# Pressure profile between regularly spaced pumps

A beam pipe of a synchrotron lithography line releases hydrogen along its whole length, because synchrotron light strikes its wall. Equal pumps sit along the pipe at equal distances. This page finds the mean and the maximum pressure, first by a route that fails and then by one that holds.

## Model and conventions

- The pipe is a round tube of inner radius $a$. It carries an unending row of pumps at spacing $L$, and $x$ runs from one pump ($x=0$) to the next ($x=L$).
- Each pump has speed $S$ for hydrogen, measured at the pipe. Its port is short compared with $L$, and it returns no gas.
- The gas load per length, $q$, is uniform and steady. Desorbed molecules stay in the gas until a pump removes them.
- The temperature $T$ is uniform. Amounts of gas are counted as pressure times volume at $T$, so $q$ has the unit Pa m³/s per metre, or Pa m²/s.
- The throughput $Q(x)$ is positive toward larger $x$.
- The flow is free-molecular, the wall scatters molecules diffusely, and $a\ll L$. Knudsen's long-tube formula then gives a piece of length $\ell$ the conductance

$$C_\ell=\frac{2\pi a^3\bar v}{3\,\ell},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},$$

where $m$ is the mass of a hydrogen molecule.

The model pipe has $a$ = 25 mm, $L$ = 6 m and $T$ = 295 K. The molecular mass is 2.016 amu. Three parameters are assumed: a pump speed $S$ = 0.2 m³/s, a photon flux onto the wall of 10¹⁷ photons per metre and second, and a yield of 10⁻⁵ hydrogen molecules per photon. The load is the number of molecules released per length and time, multiplied by $k_BT$:

$$q=\eta\,\Gamma\,k_BT,$$

with $\eta$ the yield and $\Gamma$ the photon flux per length. This gives $q$ = 4.07 × 10⁻⁹ Pa m²/s. All pressures below belong to this model.

## Wrong attempt (do not use)

**The following five steps contain an error, and their answer is wrong.**

**W1.** The pipe between two pumps has length $L$. At $\bar v$ = 1760 m/s its conductance is

$$C_L=\frac{2\pi a^3\bar v}{3L},$$

which is 0.00960 m³/s.

**W2.** Gas moves down the pressure gradient, in proportion to the conductance:

$$Q=-C_L\frac{dp}{dx}.$$

**W3.** In the steady state the throughput grows by the gas released, $dQ/dx=q$. Hence $C_L\,p''=-q$.

**W4.** Each pump takes in the gas of one spacing, so $p(0)=p(L)=qL/S$. Two integrations give

$$p(x)=\frac{qL}{S}+\frac{q\,x(L-x)}{2C_L}.$$

The mean and the maximum follow:

$$\bar p=qL\left[\frac1S+\frac{L}{12C_L}\right],\qquad p_{\max}=qL\left[\frac1S+\frac{L}{8C_L}\right].$$

**W5.** With every number put in metres, seconds and pascals, the mean comes out as 1.39 × 10⁻⁶ Pa and the maximum as 2.03 × 10⁻⁶ Pa. **Both values are wrong.**

## The symptom

**The units clash.** In the bracket of W4, $1/S$ has the unit s/m³, while $L/C_L$ has the unit s/m². The two cannot be added. W5 hid this by inserting bare numbers.

**The answer depends on the ruler.** Repeat W5 in centimetres. The ratio $qL/C_L$ is still the same pressure, but the remaining factor $L$ is now a number 100 times larger. The conductance term grows by that factor, and the "mean pressure" becomes 1.27 × 10⁻⁴ Pa. The pipe has not changed, so neither number can be trusted.

**The pressure rise breaks a bound.** Consider the half section between a pump and the midpoint. Its length is $L/2$, so its conductance is $2C_L$. Its gas load is $qL/2$. If all this gas entered at the midpoint, it would need the pressure difference

$$\Delta p_{\text{bound}}=\frac{qL/2}{2C_L}=\frac{qL}{4C_L}.$$

The real load enters along the way, so no cross section carries more than $qL/2$, and the rise cannot exceed this bound. The bound is 6.36 × 10⁻⁷ Pa. The wrong attempt claims a rise of 1.91 × 10⁻⁶ Pa from pump to midpoint.

## The faulty line

The fault is in **W2**. $C_L$ relates a throughput to a pressure *difference* across the whole length $L$. The derivative $dp/dx$ is a difference *per length*, and its coefficient must be a conductance multiplied by a length.

To find that coefficient, take a slice from $x$ to $x+\Delta x$. By Knudsen's formula its conductance is inversely proportional to its length, so the product

$$c=C_\ell\,\ell=\frac{2\pi a^3\bar v}{3}$$

is the same for every piece of the pipe. The slice has conductance $c/\Delta x$ and carries

$$Q=\frac{c}{\Delta x}\,\bigl[p(x)-p(x+\Delta x)\bigr]\;\longrightarrow\;-c\,\frac{dp}{dx}\qquad(\Delta x\to0).$$

The quantity $c$ is the conductance of unit length times that length. Its unit is m⁴/s, and here it equals 0.0576 m⁴/s. It is related to the conductance of a full section by $c=C_LL$.

## Mended derivation

**1. Balance.** With $Q=-c\,p'$ and $dQ/dx=q$,

$$c\,\frac{d^2p}{dx^2}=-q.$$

**2. Conditions at the pumps.** All sections are alike, so the profile is symmetric about $x=L/2$ and $Q(L/2)=0$. Each pump receives $qL/2$ from either side, together $qL$. A pump of speed $S$ removes $S\,p$ at its port, hence

$$p(0)=p(L)=\frac{qL}{S}.$$

**3. Profile.** Integration with these conditions gives

$$p(x)=\frac{qL}{S}+\frac{q}{2c}\,x(L-x).$$

**4. Mean.** Since $\int_0^L x(L-x)\,dx=L^3/6$,

$$\boxed{\;\bar p=qL\left[\frac1S+\frac{L}{12c}\right]\;}$$

**5. Maximum.** The profile peaks at $x=L/2$, where $x(L-x)=L^2/4$:

$$\boxed{\;p_{\max}=qL\left[\frac1S+\frac{L}{8c}\right]\;}$$

Both terms in each bracket now have the unit s/m³. The rise from pump to midpoint is $qL^2/(8c)=qL/(8C_L)$, half of the bound found above.

As $S\to\infty$, the mean tends to $qL^2/(12c)$ and the maximum to $qL^2/(8c)$. Larger pumps cannot remove these terms. At fixed $q$ they fall with a shorter spacing or a larger $c$, and $c$ grows as $a^3$.

## Check with pieces of finite length

The maximum can also be found without a differential equation. Divide each section into $N$ equal pieces of length $\Delta=L/N$, and let gas enter at the joints, $q\Delta$ at each. A piece has conductance $c/\Delta$. The balance at a joint without a pump reads

$$\frac{c}{\Delta}\,(2p_i-p_{i-1}-p_{i+1})=q\Delta.$$

For $N=2$ there is one such joint, at the midpoint. Both its neighbours are pump joints at pressure $p_0$, and each piece has conductance $2C_L$. The load $qL/2$ therefore leaves through a total conductance $4C_L$:

$$p_{\max}-p_0=\frac{qL/2}{4C_L}=\frac{qL}{8C_L}=\frac{qL^2}{8c}.$$

The pump joint receives all the gas of one spacing, so $p_0=qL/S$, and the boxed maximum returns. Finer division with even $N$, which keeps a joint at the midpoint, leaves the midpoint value unchanged, because the second difference of $x(L-x)$ is $-2\Delta^2$ for every $\Delta$, and the parabola therefore satisfies each joint's balance.

## Size of the error

W5 used the number of $C_L$ in place of the number of $c$. This amounts to replacing $c$ by $C_L\ell_0=c\,\ell_0/L$, where $\ell_0$ is the unit of length, here 1 m. The conductance term is thereby multiplied by $L/\ell_0$, and the mean is wrong by

$$\bar p_{\text{wrong}}-\bar p=\left(\frac{L}{\ell_0}-1\right)\frac{qL^2}{12c}.$$

| Quantity | Wrong attempt | Mended result | Wrong / mended |
|---|---|---|---|
| Mean pressure (Pa) | 1.39 × 10⁻⁶ | 3.34 × 10⁻⁷ | 4.17 |
| Maximum pressure (Pa) | 2.03 × 10⁻⁶ | 4.40 × 10⁻⁷ | 4.61 |
| Rise, pump to midpoint (Pa) | 1.91 × 10⁻⁶ | 3.18 × 10⁻⁷ | 6 |

The difference in the mean is 1.06 × 10⁻⁶ Pa. The error vanishes when $L=\ell_0$, so a trial calculation with a spacing of 1 m, done in metres, does not reveal the slip. For $L<\ell_0$ the error changes sign and the calculated pressure is too low.

### Effect on the choice of pumps

Doubling $S$ lowers the mean by $qL/(2S)$. In the mended result this is 18.3 % of the mean pressure. The wrong attempt puts it at 4.38 %, and so understates the benefit of larger pumps.

### Effect on the spacing

Suppose the mean pressure must equal $p_t$ = 2 × 10⁻⁷ Pa with the same pumps, pipe and load. Setting $\bar p=p_t$ in the mended result gives a quadratic equation for $L$, with the positive root

$$L=\frac{6c}{S}\left[\sqrt{1+\frac{S^2p_t}{3qc}}-1\right].$$

The spacing is 4.35 m. The wrong attempt, with $C_L$ recalculated for each trial spacing and all lengths in metres, asks for 2.88 m. It would install 1.51 times as many pumps per length as the model needs.

The wrong curve meets the target pressure at a shorter spacing than the mended one, and beyond that point the gap between the two keeps widening. Plotted is the mean pressure against the spacing $L$, with $S$ = 0.2 m³/s, $a$ = 25 mm, $T$ = 295 K and $q$ = 4.07 × 10⁻⁹ Pa m²/s held fixed. The horizontal line marks $p_t$.

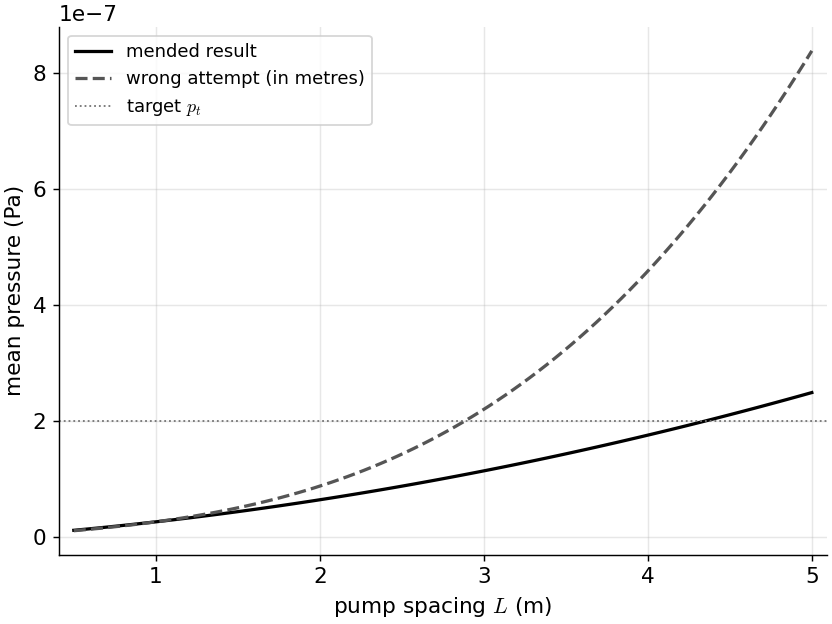

## Rule for new calculations

Write the unit beside each conductance before inserting it. A value in m³/s belongs to a piece of stated length and multiplies a pressure difference. A value in m⁴/s belongs to the pipe's cross section and multiplies a pressure gradient. If the data give $C_L$, either form $c=C_LL$ first or use the equivalent results

$$\bar p=qL\left[\frac1S+\frac1{12C_L}\right],\qquad p_{\max}=qL\left[\frac1S+\frac1{8C_L}\right].$$